Two n-type semiconductors, with properties close to those of InP (material 1) and InGaAs, are joined and left in equilibrium at 350 K. Electrons spill into material 2 and leave a field behind in material 1. Which of three donor densities $N_1$ gives the strongest field at a chosen depth? The calculated curves take turns at the top.

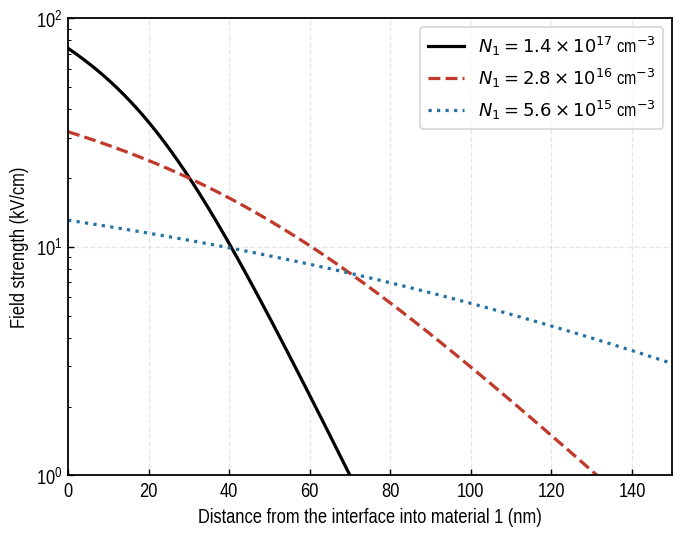

The last change of leader can be traced to how a field dies away. Let $\varphi$ be the potential difference, taken positive, between a point at depth $d$ and the undisturbed interior. There the electron density is $N_1e^{-\varphi/V_t}$, with $V_t=kT/q\approx 30$ mV. Where $\varphi\ll V_t$, the uncovered donor charge is therefore about $qN_1\varphi/V_t$ per volume, and Poisson's equation becomes

$$\frac{d^2\varphi}{dd^2}=\frac{\varphi}{L^2},\qquad L=\sqrt{\frac{\varepsilon V_t}{qN_1}},$$

where $\varepsilon$ is the permittivity. The solution that vanishes deep inside is $\varphi\propto e^{-d/L}$, and its slope, the field, decays in the same way. Since $L\propto 1/\sqrt{N_1}$, lighter doping must win far enough in, however low it starts.

**Test.** On the black curve, the fall from 3 to 1 kV/cm takes about 14 nm. Red has one fifth of the doping, so it should need $\sqrt5\times14\approx31$ nm. Measure the same fall on the dashed curve: the prediction holds to within a few nanometres. The dotted curve is still bending at the right edge, so its final slope can't be tested here.

**Choice.** Follow the topmost curve from left to right. Each doping owns one stretch, and the two handovers mark where your choice should change. Black's lead at the interface is costly later: two more 14 nm steps beyond 70 nm divide its field by nine, to about 0.1 kV/cm, while blue still has several.

The model's Boltzmann statistics overestimate the electron crowding in material 2 for the two heavier dopings, so the exact handover depths are less certain than the decay law.

Run time: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
